## Inferring the AuSn energy error from the gold-rich eutectic

A thermodynamic model of Au-Sn gives a gold-rich eutectic temperature that differs from a measured one. Two quantities are to be inferred: the error in the model's Gibbs energy of AuSn, and the entropy of eutectic melting.

### Conventions and data

Pressure is fixed, $x$ is the mole fraction of Sn, and all molar quantities refer to one mole of atoms. At the eutectic, liquid L of composition $x_E$ coexists with a gold-rich solid solution s of composition $x_s$ and with AuSn, denoted c and treated as a line compound with $x_c=1/2$.

The following values are made for the exercise. The offset $p$ is a constant added to the model's $G_c$.

| Quantity | Value |
|---|---|
| Calculated temperature $T_0$, $p=0$ | 556.2 K |
| Calculated temperature $T_+$, $p=+q$ | 549.9 K |
| Calculated temperature $T_-$, $p=-q$ | 562.6 K |
| Offset $q$ | 200 J/mol |
| Measured temperature $T_m$ | 551.4 K |
| Standard uncertainty $u_m$ of $T_m$ | 0.5 K |
| Calculated $x_E$, $p=0$ | 0.293 |
| Calculated $x_s$, $p=0$ | 0.158 |

Calculated temperatures are rounded to steps of 0.1 K and calculated compositions to steps of 0.001. The offset $q$ carries no error.

### First-order shift of the eutectic

The lever rule gives the fraction $f$ of AuSn in the solid mixture that has the liquid's composition:

$$x_E=(1-f)x_s+f x_c,\qquad f=\frac{x_E-x_s}{x_c-x_s}.$$

At equilibrium one line of slope $b$ is tangent to $G_L$ at $x_E$ and to $G_s$ at $x_s$, and passes through the point $(x_c,G_c)$. Hence

$$G_L(x_E,T)-(1-f)G_s(x_s,T)-fG_c(T)=0.$$

Let the Gibbs energy functions change by small amounts $\delta G_i$, taken at fixed temperature and composition. The condition holds before and after the change, so its first-order variation vanishes:

$$\begin{aligned}0={}&\delta G_L-(1-f)\delta G_s-f\,\delta G_c-\Delta S\,\delta T\\&+b\left[\delta x_E-(1-f)\delta x_s-(x_c-x_s)\delta f\right],\end{aligned}$$

where $G_c-G_s=b(x_c-x_s)$ was used and

$$\Delta S=S_L-(1-f)S_s-fS_c.$$

Varying the lever rule at fixed $x_c$ shows that the square bracket is zero. The composition shifts therefore cancel, and for $\Delta S\neq0$

$$\delta T=\frac{\delta G_L-(1-f)\delta G_s-f\,\delta G_c}{\Delta S}.$$

### Inverting the data

An offset $p$ on AuSn alone gives $T(p)=T_0-fp/\Delta S$ to first order. With $D=T_+-T_-$, the two offset runs yield

$$\Delta S=-\frac{2qf}{D}.$$

Define the error as $\varepsilon=G_c^{\text{model}}-G_c^{\text{true}}$, and take the other two phases as free of error. The offset $p=-\varepsilon$ then repairs the model, so $T_m=T_0+f\varepsilon/\Delta S$. Eliminating $\Delta S/f$ gives

$$\varepsilon=\frac{2q\,(T_0-T_m)}{D}.$$

The lever fraction has dropped out of $\varepsilon$. The data give $f$ = 0.395 and $D$ = −12.7 K, and from these follow

- the entropy of eutectic melting, $\Delta S$ = 12.43 J/(mol K);
- the AuSn energy error, $\varepsilon$ = −151 J/mol.

The negative sign of $\varepsilon$ means that the model makes AuSn too stable, which raises the calculated eutectic temperature. Per mole of AuSn formula units, which contains two moles of atoms, the error is −302 J/mol.

A parabola through the three calculated temperatures tests the linear inversion. It reaches $T_m$ at $p$ = 152 J/mol, which differs from $-\varepsilon$ by less than the standard uncertainty found below.

The eutectic temperature is plotted against the offset $p$ on AuSn, with the Gibbs energies of the other two phases left unchanged. The points are the three calculated temperatures, and the straight line passes through $T_0$ with slope $D/(2q)$. The line falls as AuSn is made less stable and meets $T_m$ at $p=-\varepsilon$ = 151 J/mol.

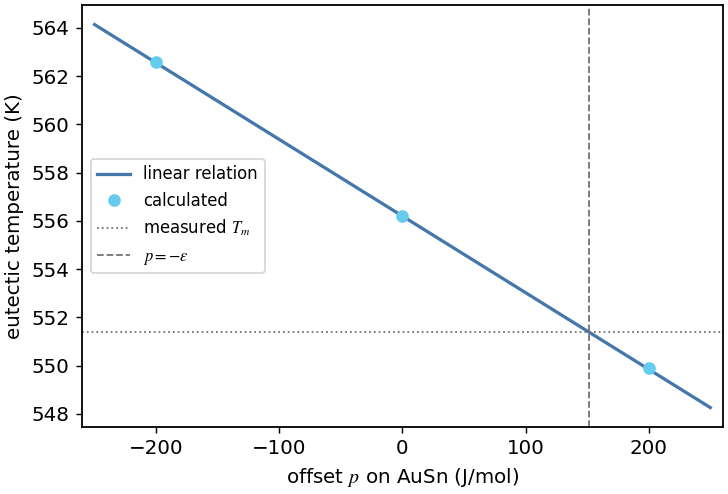

### How the data errors carry through

Treat the errors as independent, with each rounding error uniformly distributed over one step. A step $r$ then has variance $r^2/12$, which defines $u_T^2$ for calculated temperatures and $u_x^2$ for compositions. Since $D$ contains two rounded temperatures, its variance is $2u_T^2$. Linearizing the formula for $\varepsilon$ gives

$$\left(\frac{u_\varepsilon}{\varepsilon}\right)^2=\frac{u_m^2+u_T^2}{(T_0-T_m)^2}+\frac{2u_T^2}{D^2}.$$

For the lever fraction, $\partial f/\partial x_E=1/(x_c-x_s)$ and $\partial f/\partial x_s=-(1-f)/(x_c-x_s)$. Therefore

$$u_f^2=\frac{u_x^2\left[1+(1-f)^2\right]}{(x_c-x_s)^2},\qquad \left(\frac{u_{\Delta S}}{\Delta S}\right)^2=\frac{u_f^2}{f^2}+\frac{2u_T^2}{D^2}.$$

The standard uncertainties are $u_\varepsilon$ = 16 J/mol and $u_{\Delta S}$ = 0.05 J/(mol K). The measured temperature supplies 99.6 % of the variance of $\varepsilon$. The two results share the error of $D$, so their covariance is $2u_T^2\,\varepsilon\,\Delta S/D^2$, and their correlation coefficient is −0.024.

### What the temperature determines

Without the premise that AuSn alone is in error, the temperature discrepancy fixes one combination of model errors:

$$\delta G_L-(1-f)\delta G_s-f\,\delta G_c=\Delta S\,(T_0-T_m).$$

Here each $\delta G_i$ is the model value minus the true value, and the right-hand side equals 59.7 J/mol. An error of this size in the liquid alone would produce the same first-order temperature discrepancy as the inferred $\varepsilon$ in AuSn. Assigning the discrepancy to AuSn thus rests on the stated premise about the other phases, and $u_\varepsilon$ does not include errors in that premise.